## Potassium pile-up behind the sodium depletion zone

In anodic bonding the field drives mobile cations away from the anode. Let a model glass occupy $x>0$, with an anode at $x=0$ that injects no ions. Mobile Na⁺ and K⁺ have uniform initial concentrations $c_\mathrm{Na}$ and $c_\mathrm{K}$. Each of the $N=c_\mathrm{Na}+c_\mathrm{K}$ cation sites per unit volume carries a fixed charge $-e$. We take an ion-exchanged glass with $c_\mathrm{K}/c_\mathrm{Na}=3$ throughout the depth considered, and omit diffusion. The zone $0<x<x_d$ is emptied of cations, while the glass beyond stays neutral. We seek the width $w$ of the adjacent layer in which potassium fills every site.

### Five cells

The smallest cell with this composition has four sites, holding three K⁺ and one Na⁺. Place five such cells, each of thickness $a$, in a row from anode to cathode.

In one *transfer*, every nonempty cell simultaneously passes one cation toward the cathode, which absorbs the ion from the last cell. The first nonempty cell thus loses an ion, and those beyond it stay neutral. Potassium is taken to be so much slower that a cell passes on sodium if it has any, and potassium otherwise. The occupations (K, Na) evolve as follows.

| Transfers | Cell 1 | Cell 2 | Cell 3 | Cell 4 | Cell 5 |
|---|---|---|---|---|---|
| 0 | (3, 1) | (3, 1) | (3, 1) | (3, 1) | (3, 1) |
| 1 | (3, 0) | (3, 1) | (3, 1) | (3, 1) | (3, 1) |
| 2 | (2, 0) | (4, 0) | (3, 1) | (3, 1) | (3, 1) |
| 3 | (1, 0) | (4, 0) | (4, 0) | (3, 1) | (3, 1) |
| 4 | (0, 0) | (4, 0) | (4, 0) | (4, 0) | (3, 1) |

Each of the three potassium ions lost by cell 1 replaces one sodium ion, so $x_d=a$ and $w=3a$. Cell 5 keeps its initial composition.

In a longer row, each transfer likewise shifts the sodium pattern by one cell. After $4n$ transfers, $4n$ cells are free of sodium and the first $n$ are empty. Neutrality requires the other $3n$ to be full of potassium:

$$x_d=na,\qquad w=3na=3x_d .$$

For assumed values $a=100$ nm and $N=$ 4 × 10¹⁸ cm⁻³, the five-cell model gives $w=300$ nm after a charge per area $eNx_d=6.41$ µC/cm² has passed. With an assumed relative permittivity $\varepsilon_r=7$ and zero field in the neutral glass, Poisson's equation gives a voltage $eNx_d^2/(2\varepsilon_r\varepsilon_0)=51.7$ V across the depleted zone.

### The general statement

For arbitrary concentrations, choose a plane $x=L>x_d+w$ in glass of unchanged composition, and let $\Phi$ potassium ions per area have crossed it. Potassium conservation reads

$$c_\mathrm{K}L=Nw+c_\mathrm{K}(L-x_d-w)+\Phi ,$$

so $c_\mathrm{Na}w=c_\mathrm{K}x_d-\Phi$. If potassium ahead of the layer does not move, $\Phi=0$ and

$$\boxed{w=x_d\,\frac{c_\mathrm{K}}{c_\mathrm{Na}}}$$

The denominator is $c_\mathrm{Na}$ because the room for additional potassium consists of the sites that sodium has vacated. At a ratio of 3 this reproduces the cell model, whose transfer rule enforces $\Phi=0$.

For a constant mobility ratio $b=\mu_\mathrm{K}/\mu_\mathrm{Na}<1$, potassium carries the fraction $bc_\mathrm{K}/(c_\mathrm{Na}+bc_\mathrm{K})$ of the $Nx_d$ cations per area that cross $L$. Inserting this $\Phi$ gives

$$w=x_d\,\frac{c_\mathrm{K}(1-b)}{c_\mathrm{Na}+bc_\mathrm{K}} .$$

An assumed $b=0.01$ narrows the model's layer from 300 nm to 288 nm. The cell model and the boxed result are the limit $b\to0$.

A plateau at small $b$ marks this limit in each curve of $w$ against $b$, drawn for $c_\mathrm{K}/c_\mathrm{Na}=1$, 3 and 6 at fixed $x_d=100$ nm. The richer the glass is in potassium, the sooner the width drops below its plateau; at a ratio of 3 it has fallen to half the cell-model value at $b=0.2$. For every composition the layer vanishes at $b=1$, where the two ions are equally mobile.

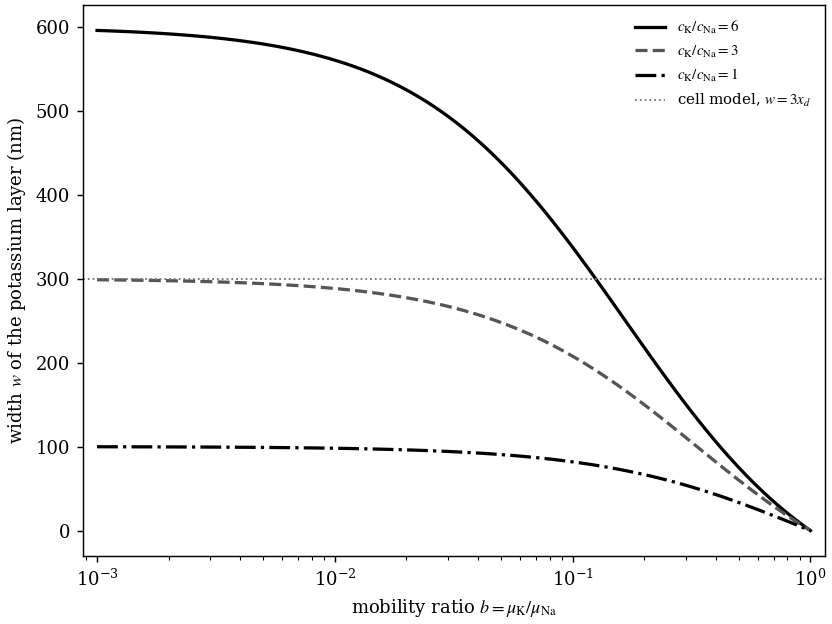

